I want a model whose fixed spin moment curve E(M) is a polynomial of sixth degree with no remainder, so that the magnetic criteria follow in closed form. I work at zero temperature with uniform, collinear states. Energies and electron numbers are per cell, with N = N↑ + N↓ and M = N↑ − N↓. Up means that the electron's moment points along the field B. With a spin moment of one Bohr magneton per electron and no orbital coupling, the field adds −hM to the energy, where h = μ_B B.

The general statement

I minimise the energy at fixed N↑ and N↓, with one Lagrange multiplier per spin. These are the two Fermi levels, E_F↑ = ∂E/∂N↑ and E_F↓ = ∂E/∂N↓, wherever E is differentiable. At fixed N, dN↑ = −dN↓ = dM/2, so

dE/dM = (E_F↑ − E_F↓)/2.   (1)

A stationary point of E − hM has dE/dM = h. Each constrained solution is therefore a self-consistent solution in the field given by (1).

In the Stoner model a rigid band is combined with the interaction energy I N↑N↓ = I(N² − M²)/4, with I > 0. This raises the up levels by I N↓ and the down levels by I N↑. If D↑ and D↓ are the densities of states of each spin at its own Fermi level, differentiating (1) gives

d²E/dM² = (1/D↑ + 1/D↓)/4 − I/2.   (2)

At M = 0 both equal D, the density of states per spin. Measuring E from M = 0, I obtain E = M²(1 − ID)/(4D) to second order in M.

One band with three coefficients

I take one orbital and one electron per cell. I label the band states by u between −1 and 1, with du/2 states per spin in each interval du, and give them the energies

ε(u) = Au + bu³ + cu⁵,   A, c > 0 > b.

The density of states per spin at the energy ε(u) is ρ(u) = 1/(2ε′(u)). Each coefficient has one job: A sets D = ρ(0) = A⁻¹/2, b makes ρ rise away from the band centre, and c makes it fall again. I require |b| < c and A > 9b²/(20c). The slope ε′ is smallest at u² = 3|b|/(10c), where it equals A − 9b²/(20c), so ε increases throughout the band.

Fixing M fixes the interaction energy, and the minimum is reached by filling each spin from the bottom. Since N↑ = (1 + M)/2 and N↓ = (1 − M)/2, the up states are filled to u = M and the down states to u = −M. Because ε is odd, the two spins contribute equally to the change in band energy. For |M| ≤ 1,

E(M) = ∫₀ᴹ ε(u) du − IM²/4 = aM²/2 + bM⁴/4 + cM⁶/6,   (3)

with a = A − I/2 = (1 − ID)/(2D). The quadratic term is the general Stoner result. The Fermi levels are

E_F↑ = ε(M) + I(1 − M)/2,
E_F↓ = −ε(M) + I(1 + M)/2.

Half their difference is aM + bM³ + cM⁵, the derivative of (3), as (1) demands.

Solving the polynomial

I take a > 0, so that M = 0 is a local minimum in zero field. With M₀ = √(|b|/c) and E₀ = |b|³/c², I set m = M/M₀, e = E/E₀ and η = hM₀/E₀. One parameter remains:

e = rm²/2 − m⁴/4 + m⁶/6,   r = ac/b².

By metamagnetism I mean a jump of the moment as the field rises. This needs a range of negative curvature. The curvature e″ = r − 3m² + 5m⁴ vanishes at

m² = [3 ± √(9 − 20r)]/10,   (4)

so such a range exists if and only if r < 9/20.

In zero field, e′ = m(r − m² + m⁴) = 0 gives a further minimum when r < 1/4, at

m² = [1 + √(1 − 4r)]/2.   (5)

Completing the square gives e = (m²/6)[(m² − 3/4)² + 3(r − 3/16)]. The energy takes negative values, and the ground state is ferromagnetic, if and only if r < 3/16.

The equilibrium jump occurs where two minima m₁ < m₂ of e − ηm have equal depth. Measured from that depth, the polynomial has two double zeros. With s = m₁ + m₂ and p = m₁m₂, the absence of m⁵ and m³ terms fixes the remaining factor:

e − ηm + p²(s² + p)/6 = (m² − sm + p)²[(m + s)² + p]/6.

For p > 0 the right side is non-negative, so both minima are global. The m⁴ and m² terms give 2s² − 3p = 3/2 and s⁴ − s²p + 3p² = 3r. Eliminating p leaves 20s⁴ − 18s² + 9(1 − 4r) = 0, and p > 0 selects the larger root for s². The linear term gives the transition field η_c. With w = √[4 + 5(16r − 3)],

s² = 3(3 + w)/20,   p = (w − 2)/10,
η_c = s³p/3,   m₂ − m₁ = √(5 − w)/2.   (6)

The transition field vanishes at w = 2, which is r = 3/16. The jump closes at w = 5, which is r = 9/20. Between these values a paramagnetic ground state jumps to a larger moment at a finite field.

Numbers

For a model itinerant magnet with a small moment I assume A = 0.25 eV, b = −0.5 eV and c = 2.5 eV. All results below belong to this model. They give D = 2 eV⁻¹, M₀ = 0.447 and E₀ = 20 meV. Since I = 2(A − rb²/c), the thresholds are:

r = 9/20, onset of metamagnetism: I = 0.4100 eV, ID = 0.820
r = 1/4, second zero-field minimum: I = 0.4500 eV, ID = 0.900
r = 3/16, ferromagnetic ground state: I = 0.4625 eV, ID = 0.925
r = 0, Stoner instability of M = 0: I = 0.5000 eV, ID = 1

For an assumed I = 0.44 eV, r = 0.300, and the constrained solutions are as follows, with energies in meV.

M      E_F↑      E_F↓      dE/dM    E
0.1    222.525   217.475   2.525    0.138
0.2    222.800   217.200   2.800    0.427
0.3    221.575   218.425   1.575    0.641
0.4    225.600   214.400   5.600    0.907

The energy rises throughout, but its slope falls between the second and third rows. By (6), the moment jumps from M = 0.0906 to 0.355 at B = 40.8 T. By (4), the curvature is negative between M = 0.159 and 0.308. The slopes at these points show that the low-moment branch remains a local minimum up to 52.1 T, and the high-moment branch down to 27.0 T.

For an assumed I = 0.46 eV, r = 0.200. The minimum (5) lies at M = 0.380, metastable by 0.0921 meV, and the transition field has dropped to 4.23 T.

For an assumed I = 0.48 eV, r = 0.100. The ground state has M = 0.421 and lies 0.721 meV below M = 0, although ID = 0.960 is less than 1.

Comparison with the general curvature and with free iteration

In this band D↑ = D↓ = ρ(M), so (2) becomes d²E/dM² = (1 − Iρ(M))/(2ρ(M)). The curvature turns negative somewhere when Iρ_max > 1, where 1/ρ_max = 2[A − 9b²/(20c)]. Rearranged, this is ac/b² < 9/20. The metamagnetic criterion is thus the Stoner criterion applied at the peak of the density of states, here ρ_max = 2.44 eV⁻¹.

If I release the constraint and fill both spins to a common Fermi level in the field h, an input moment M produces an output M′ with ε(M′) = IM/2 + h. At a fixed point inside the band, dM′/dM = Iρ(M). Linear mixing, M → M + α(M′ − M) with 0 < α ≤ 1, multiplies a small error by

1 − α(1 − Iρ) = 1 − 2αρ d²E/dM².

For I = 0.44 eV at the transition field, the fixed points M = 0.0906, 0.234 and 0.355 have Iρ = 0.922, 1.07 and 0.849. The outer two attract, so the starting guess decides which is found. The middle one repels for every such α. Fixing M yields all three, together with the part of E(M) between them whose area under dE/dM decides the ground state.

The plot below shows dE/dM for I = 0.44 eV, divided by μ_B to give the field in which each constrained solution is self-consistent. The horizontal line at the transition field, B = 40.8 T, crosses the curve at the three fixed points, with the repelling one on the falling part. The two areas enclosed between the curve and the line are equal, so the minima of E − hM at M = 0.0906 and 0.355 have the same depth.

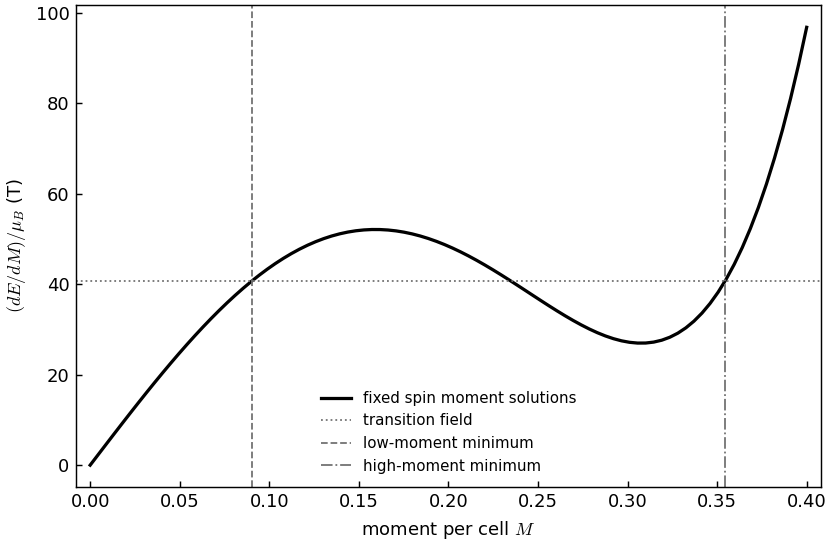

